Dear colleague,

When you press two rough elastic bodies together, the slope of your load–approach curve fixes the thermal constriction conductance of the contact:

$$G=\frac{k_s}{E^*}\,\frac{dF}{dz},\qquad k_s=\frac{2k_1k_2}{k_1+k_2},\qquad \frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}. \tag{1}$$

Here $F$ is the normal load and $z$ the approach of the bodies, both counted positive in compression. Body $i$ has thermal conductivity $k_i$, Young's modulus $E_i$ and Poisson's ratio $\nu_i$. I shall show that the conductance and the stiffness are proportional to one and the same length, which contains all the information about the shapes of the contact spots and their interactions. You will also get a form of (1) that holds for a finite load step.

## Premises

1. Both bodies are homogeneous, isotropic, linearly elastic half-spaces. Their surface slopes are small, in the sense that all boundary conditions are imposed on one plane, with position vector $\mathbf r$.
2. The gap $h(\mathbf r)$ between the undeformed surfaces is smooth, has minimum zero and grows without bound at large distance. The set $A$ on which the loaded bodies touch consists of finitely many spots with piecewise smooth edges, and the contact pressure $p(\mathbf r)$ is continuous.
3. There is neither friction nor adhesion: the surfaces carry no shear traction, and $p\ge0$.
4. Heat flows steadily by Fourier's law with constant conductivities. The temperature is continuous across the spots, and no heat crosses the open gap.
5. Thermal strain is set to zero, so the heat flow does not alter the contact.

Both $z$ and the temperatures $T_1$ and $T_2$ refer to points far from the contact, with $z=0$ at first touch. If $Q$ is the total heat flow from body 1 to body 2, the conductance is $G=Q/(T_1-T_2)$, in watts per kelvin.

## One kernel for both problems

Consider one body, drop its index, and let $\zeta\ge0$ be the depth below its surface. Its shear modulus is $\mu=E/[2(1+\nu)]$. Apply a pressure $p_0\cos qx$ with wavenumber $q>0$, and try the displacement field

$$u_x=\frac{p_0}{2\mu q}\,(q\zeta-1+2\nu)\,e^{-q\zeta}\sin qx,\qquad u_\zeta=\frac{p_0}{2\mu q}\,(q\zeta+2-2\nu)\,e^{-q\zeta}\cos qx.$$

Differentiation gives

$$\nabla\cdot\mathbf u=-(1-2\nu)\frac{p_0}{\mu}e^{-q\zeta}\cos qx,\qquad \nabla^2(u_x,u_\zeta)=-\frac{p_0q}{\mu}e^{-q\zeta}(\sin qx,\ \cos qx),$$

so Navier's equilibrium equation $(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0$ is satisfied. Hooke's law, with tension positive, gives the stresses

$$\tau_{\zeta\zeta}=-p_0(1+q\zeta)e^{-q\zeta}\cos qx,\qquad \tau_{x\zeta}=-p_0\,q\zeta\,e^{-q\zeta}\sin qx.$$

At $\zeta=0$ these are the applied pressure and zero shear, as premise 3 requires, and the field decays with depth. It is therefore the solution, and the surface moves into the body by

$$u_\zeta(x,0)=\frac{2(1-\nu^2)}{E}\,\frac{p_0\cos qx}{q}. \tag{2}$$

Now let a heat flux $j_0\cos qx$ enter the same surface. The temperature rise $\theta$ obeys Laplace's equation, with $-k\,\partial_\zeta\theta=j_0\cos qx$ at $\zeta=0$. The decaying solution is

$$\theta=\frac1k\,\frac{j_0\cos qx}{q}\,e^{-q\zeta}. \tag{3}$$

At the surface both responses equal the source divided by $q$, times a material constant. By isotropy this holds for every direction of the wave vector $\mathbf q$, so we may superpose such waves to build a localized source. The inverse Fourier transform we need is

$$\int\frac{d^2q}{(2\pi)^2}\,\frac{e^{i\mathbf q\cdot\mathbf r-q\zeta}}{q}=\frac1{2\pi}\int_0^\infty J_0(qr)\,e^{-q\zeta}\,dq=\frac{1}{2\pi\sqrt{r^2+\zeta^2}},$$

where the angular integration has produced the Bessel function $J_0$. For a surface density $f$ confined to a bounded region, I accordingly define

$$\Phi[f](\mathbf r,\zeta)=\frac1{2\pi}\int\frac{f(\mathbf r')\,d^2r'}{\sqrt{|\mathbf r-\mathbf r'|^2+\zeta^2}},\qquad Kf=\Phi[f](\mathbf r,0).$$

The potential $\Phi[f]$ is harmonic for $\zeta>0$ and vanishes at infinity. At the surface it satisfies $-\partial_\zeta\Phi[f]=f$, because each of its Fourier components does. By the convolution theorem, (2) and (3) become, for a pressure $p$ and an entering heat flux $j$,

$$u_\zeta(\mathbf r,0)=\frac{2(1-\nu^2)}{E}\,Kp,\qquad \theta(\mathbf r,0)=\frac1k\,Kj. \tag{4}$$

The kernel of $K$ is symmetric in $\mathbf r$ and $\mathbf r'$. Exchanging the order of integration thus gives the reciprocity relation

$$\int f_1\,Kf_2\,d^2r=\int f_2\,Kf_1\,d^2r. \tag{5}$$

## The length that belongs to a set of spots

For a given contact set $A$, define a density $\sigma_A$ and its integral $C(A)$ by

$$K\sigma_A=1\ \text{on }A,\qquad \sigma_A=0\ \text{off }A,\qquad C(A)=\int\sigma_A\,d^2r. \tag{6}$$

This is the electrostatic problem of flat conductors of shape $A$, all held at unit potential, and classical potential theory guarantees a solution of finite energy. To see that it is unique, let $f$ be the difference of two solutions. Then $Kf=0$ on $A$ and $f=0$ off $A$, and Green's identity gives

$$\int_{\zeta>0}|\nabla\Phi[f]|^2\,dV=\int f\,Kf\,d^2r=0.$$

Hence $\Phi[f]$ is constant, and $f=-\partial_\zeta\Phi[f]$ vanishes.

We shall need two inequalities. Continued evenly to $\zeta<0$, the potential $\Phi[\sigma_A]$ is harmonic everywhere off $A$, equals 1 on $A$ and vanishes at infinity. By the maximum principle it lies between 0 and 1. Since it takes its largest value on $A$, it cannot increase with depth there. Therefore

$$0\le K\sigma_A\le1,\qquad \sigma_A\ge0. \tag{7}$$

The operator $K$ has the dimension of a length, so $\sigma_A$ is an inverse length and $C(A)$ is a length. No material constant enters (6). The interactions are included in full, because $K\sigma_A$ at a point of one spot is an integral over all the spots.

## The conductance

Let $j(\mathbf r)$ be the heat flux from body 1 to body 2, which vanishes off $A$ by premise 4. It leaves body 1 and enters body 2, so by (4) the two surface temperatures are $T_1-Kj/k_1$ and $T_2+Kj/k_2$. They are equal on the spots, which requires

$$T_1-T_2=\left(\frac1{k_1}+\frac1{k_2}\right)Kj=\frac{2}{k_s}\,Kj\quad\text{on }A.$$

Apart from a constant factor this is problem (6). Uniqueness gives $j=\tfrac12k_s(T_1-T_2)\,\sigma_A$, and integration over the plane gives

$$G=\tfrac12\,k_s\,C(A). \tag{8}$$

## The stiffness

The same pressure acts on both bodies, and each surface recedes according to (4). The two displacements add, so the gap under load is

$$g=h-z+\frac{2}{E^*}\,Kp. \tag{9}$$

The bodies cannot overlap or pull on each other, and an open gap carries no pressure:

$$g\ge0,\qquad p\ge0,\qquad p\,g=0. \tag{10}$$

The contact set $A$ is the set where $g=0$, and the load is $F=\int p\,d^2r$.

As you raise the load, the spots change and new ones may appear, so we cannot simply differentiate (9) at fixed $A$. Instead I compare two states with approaches $z_-<z_+$, label their other quantities in the same way, and write $\Delta$ for the value in the upper state minus that in the lower. Subtracting the two versions of (9) removes the roughness profile $h$:

$$\frac{2}{E^*}\,K\Delta p=\Delta z+\Delta g. \tag{11}$$

**The gap widens nowhere.** The function $U=(2/E^*)\,\Phi[\Delta p]$ is harmonic, vanishes at infinity and has the surface values $\Delta z+\Delta g$. Suppose that $\Delta g>0$ somewhere. Then $U$ has a maximum larger than $\Delta z$, and by the maximum principle it attains this maximum at a surface point. At that point $g_+>g_-\ge0$, so (10) gives $p_+=0$ and hence $\Delta p=-p_-\le0$.

Hopf's boundary lemma, however, says that a nonconstant harmonic function has a strictly positive outward derivative at a maximum on a smooth boundary. The outward derivative here is $-\partial_\zeta U=(2/E^*)\Delta p$, so $\Delta p>0$ at the same point. The contradiction proves

$$\Delta g\le0\quad\text{everywhere}. \tag{12}$$

A closed gap therefore stays closed: $A_-$ is contained in $A_+$, and $\Delta g=0$ on $A_-$.

**The pressure falls nowhere.** By (12) and the maximum principle, $U\le\Delta z$ throughout the half-space, with equality on $A_-$. The outward derivative of $U$ on $A_-$ is then nonnegative, and so is $\Delta p$. Off $A_-$ we have $p_-=0$, so that $\Delta p=p_+\ge0$. Together,

$$\Delta p\ge0\quad\text{everywhere}. \tag{13}$$

**The load step is bounded on both sides.** Multiply (11) by the density $\sigma_A$ of either contact set, integrate, and move $K$ onto $\sigma_A$ by means of (5):

$$\int\Delta p\;K\sigma_A\,d^2r=\frac{E^*}{2}\int\sigma_A\,(\Delta z+\Delta g)\,d^2r. \tag{14}$$

First choose $A=A_-$. Since $\Delta g=0$ on this set, the right side equals $\tfrac12E^*C(A_-)\,\Delta z$. The left side is at most $\Delta F$, because $\Delta p\ge0$ by (13) and $K\sigma_A\le1$ by (7).

Next choose $A=A_+$. Both pressures vanish off this set, and $K\sigma_A=1$ on it, so the left side equals $\Delta F$. The right side is at most $\tfrac12E^*C(A_+)\,\Delta z$, because $\sigma_A\ge0$ by (7) and $\Delta g\le0$ by (12). Dividing both results by $\Delta z$, we obtain

$$\tfrac12E^*C(A_-)\le\frac{\Delta F}{\Delta z}\le\tfrac12E^*C(A_+). \tag{15}$$

## The identity

Equation (8) lets us replace each length $C$ in (15) by a conductance:

$$G_-\le\frac{k_s}{E^*}\,\frac{\Delta F}{\Delta z}\le G_+. \tag{16}$$

This holds for a step of any size. The secant stiffness that you measure between two loads, multiplied by $k_s/E^*$, lies between the conductances at those loads.

Inequality (16) also shows that $G$ is a nondecreasing function of $z$. A monotonic function is continuous except at countably many points at most. At any point of continuity, let the other end of the step approach it, first from above and then from below. The two bounds merge in each case, so the derivative exists and

$$\boxed{\,G=\frac{k_s}{E^*}\,\frac{dF}{dz}\,}$$

This is (1), valid under premises 1 to 5 wherever $G$ varies continuously with the approach. The growth of the spots during the step has dropped out: by (15) it adds at most $\tfrac12E^*[C(A_+)-C(A_-)]\,\Delta z$ to the load, and this vanishes faster than $\Delta z$. The number, shapes and positions of the spots entered through $C(A)$, which has cancelled.

You can also read the identity in the other direction. Integrating $dz=(k_s/E^*)\,dF/G$ between two positive loads gives the change of approach from thermal data:

$$z_+-z_-=\frac{k_s}{E^*}\int_{F_-}^{F_+}\frac{dF}{G}. \tag{17}$$

## A single circular spot

To check the factors, and to prepare the illustration, take a disc of radius $a$. Evaluate $K$ at an interior point, a distance $r$ from the centre, in polar coordinates centred on that point. The area element cancels the inverse distance in the kernel. What remains is $1/2\pi$ times the integral of the density along a chord through the point, integrated over chord directions $0\le\varphi<\pi$.

With $\varphi$ measured from the radial direction, the chord has half-length $L=\sqrt{a^2-r^2\sin^2\varphi}$. At a distance $s$ from its midpoint, $a^2-r'^2=L^2-s^2$. The integrals of $(L^2-s^2)^{-1/2}$ and $(L^2-s^2)^{1/2}$ along the chord are $\pi$ and $\pi L^2/2$. Integration over $\varphi$ then gives, on the disc,

$$K\,(a^2-r^2)^{-1/2}=\frac\pi2,\qquad K\,(a^2-r^2)^{1/2}=\frac\pi8\,(2a^2-r^2).$$

The first result means that $\sigma_A=(2/\pi)(a^2-r^2)^{-1/2}$. Its integral is $C=4a$, so (8) gives $G=2k_sa$.

For the mechanical side take a paraboloidal summit, $h=r^2/2\rho$, with Hertz's pressure $p=(2E^*/\pi\rho)(a^2-r^2)^{1/2}$. The second result turns (9) into $g=a^2/\rho-z$ on the disc. Setting this to zero and integrating the pressure, we find

$$z=\frac{a^2}{\rho},\qquad F=\frac{4E^*a^3}{3\rho}. \tag{18}$$

Hence $dF/dz=(4E^*a^2/\rho)/(2a/\rho)=2E^*a$. Multiplication by $k_s/E^*$ returns $2k_sa$, as (1) demands.

## A model silicon carbide die on a molybdenum plate

Treat the die and the plate as half-spaces obeying the premises. For the die I assume $E_1$ = 400 GPa, $\nu_1$ = 0.2 and $k_1$ = 300 W/(m K), and for the plate I assume $k_2$ = 140 W/(m K).

For the elasticity of the plate I use the compiled room-temperature constants of molybdenum listed by Blaschke, $C_{11}$ = 463.7 GPa and $C_{12}$ = 157.8 GPa. I assume isotropy, with Lamé constants $C_{12}$ and $(C_{11}-C_{12})/2$, so that

$$\nu_2=\frac{C_{12}}{C_{11}+C_{12}},\qquad E_2=(C_{11}-C_{12})(1+\nu_2).$$

This gives $\nu_2$ = 0.254 and $E_2$ = 384 GPa. It follows that $E^*$ = 207 GPa, $k_s$ = 191 W/(m K) and $k_s/E^*$ = 9.24 × 10⁻¹⁰ m²/(s K). These values and those below belong to the model, since they rest on assumed parameters.

Let the die rest on an assumed ring of $N$ = 16 equal summits, each with radius of curvature $\rho$ = 500 µm, evenly spaced on a circle of radius $b$ = 30 µm. The rest of the surfaces stay apart. As a further premise of this model, each spot acts on the others as a point source of force or heat, and its effect is evaluated at their centres. The sum of inverse distances from one spot to all the others is

$$S=\sum_{m=1}^{N-1}\frac{1}{2b\sin(\pi m/N)},$$

which comes to 0.492 µm⁻¹.

By symmetry each summit carries the load $F/N$, so (18) gives its contact radius as $a=[3\rho F/(4NE^*)]^{1/3}$. According to (9), the other summits push the surfaces apart at its position by $FS/(\pi NE^*)$, which must be added to the local Hertz approach:

$$z=\frac{a^2}{\rho}+\frac{FS}{\pi NE^*}=\frac{a^2}{\rho}\left(1+\frac{2\chi}{3}\right),\qquad \chi=\frac{2aS}{\pi}.$$

Since $dz/da=(2a/\rho)(1+\chi)$ and $dF/da=4NE^*a^2/\rho$, the stiffness is

$$\frac{dF}{dz}=\frac{2NE^*a}{1+\chi}.$$

Now solve the thermal problem separately. Each spot carries the heat flow $Q/N$. The temperature difference is the sum of the drop across its own resistance $1/(2k_sa)$ and the contribution $(2/k_s)Kj$ of the other spots:

$$T_1-T_2=\frac QN\left(\frac1{2k_sa}+\frac{S}{\pi k_s}\right),\qquad\text{so that}\qquad G=\frac{2Nk_sa}{1+\chi}.$$

The same interaction factor $1+\chi$ divides both quantities. At two loads the formulas give:

| Quantity | $F$ = 8 mN | $F$ = 16 mN |
|---|---|---|
| Spot radius $a$ (µm) | 0.968 | 1.22 |
| Interaction parameter $\chi$ | 0.303 | 0.382 |
| Approach $z$ (nm) | 2.25 | 3.73 |
| Stiffness $dF/dz$ (N/µm) | 4.91 | 5.84 |
| $(k_s/E^*)\,dF/dz$ (mW/K) | 4.54 | 5.39 |
| $G$ from the thermal problem (mW/K) | 4.54 | 5.39 |

At the lower load, adding the conductances of isolated spots would give you $2Nk_sa$ = 5.91 mW/K, too large by the factor 1.30. The stiffness gives the model's conductance without any such correction, because it contains the same interaction.

Finally, suppose you record just the two loads and the change of approach between them, 1.48 nm. Your secant stiffness is then 5.41 N/µm. Multiplied by $k_s/E^*$ it gives 4.99 mW/K, which lies between the conductances 4.54 and 5.39 mW/K at the two ends of the step, in agreement with (16).

The rising conductance of the ring crosses your secant value of 4.99 mW/K inside the step from $F_-$ = 8 mN to $F_+$ = 16 mN. The figure shows this with $G$ plotted against the load for $N$ = 16, $\rho$ = 500 µm and $b$ = 30 µm; the thermal problem and $(k_s/E^*)\,dF/dz$ give one and the same curve. The sum over isolated spots, $2Nk_sa$, lies above it by the factor $1+\chi$, which grows as the spots widen under load.

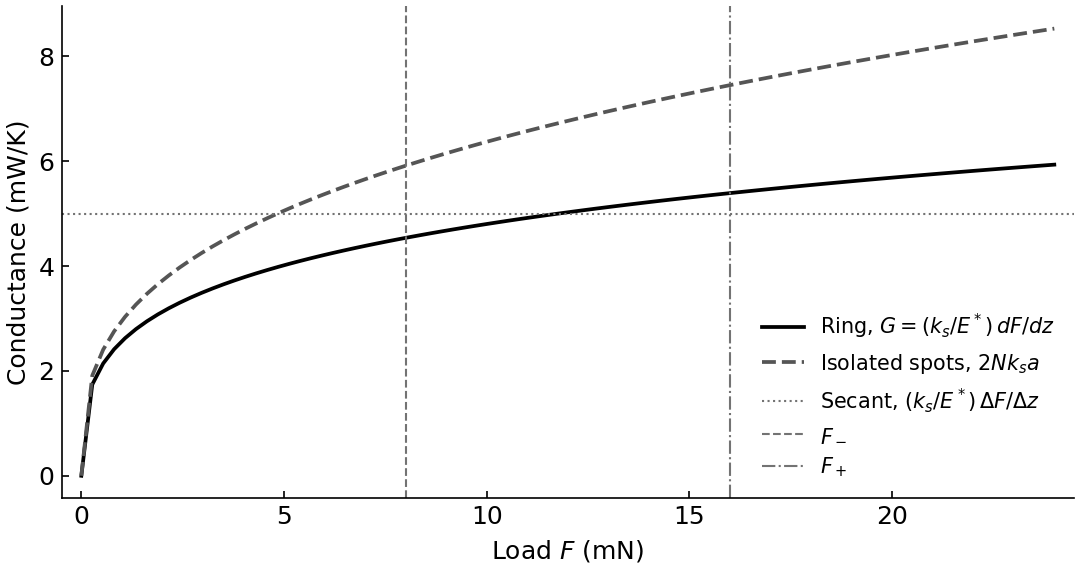

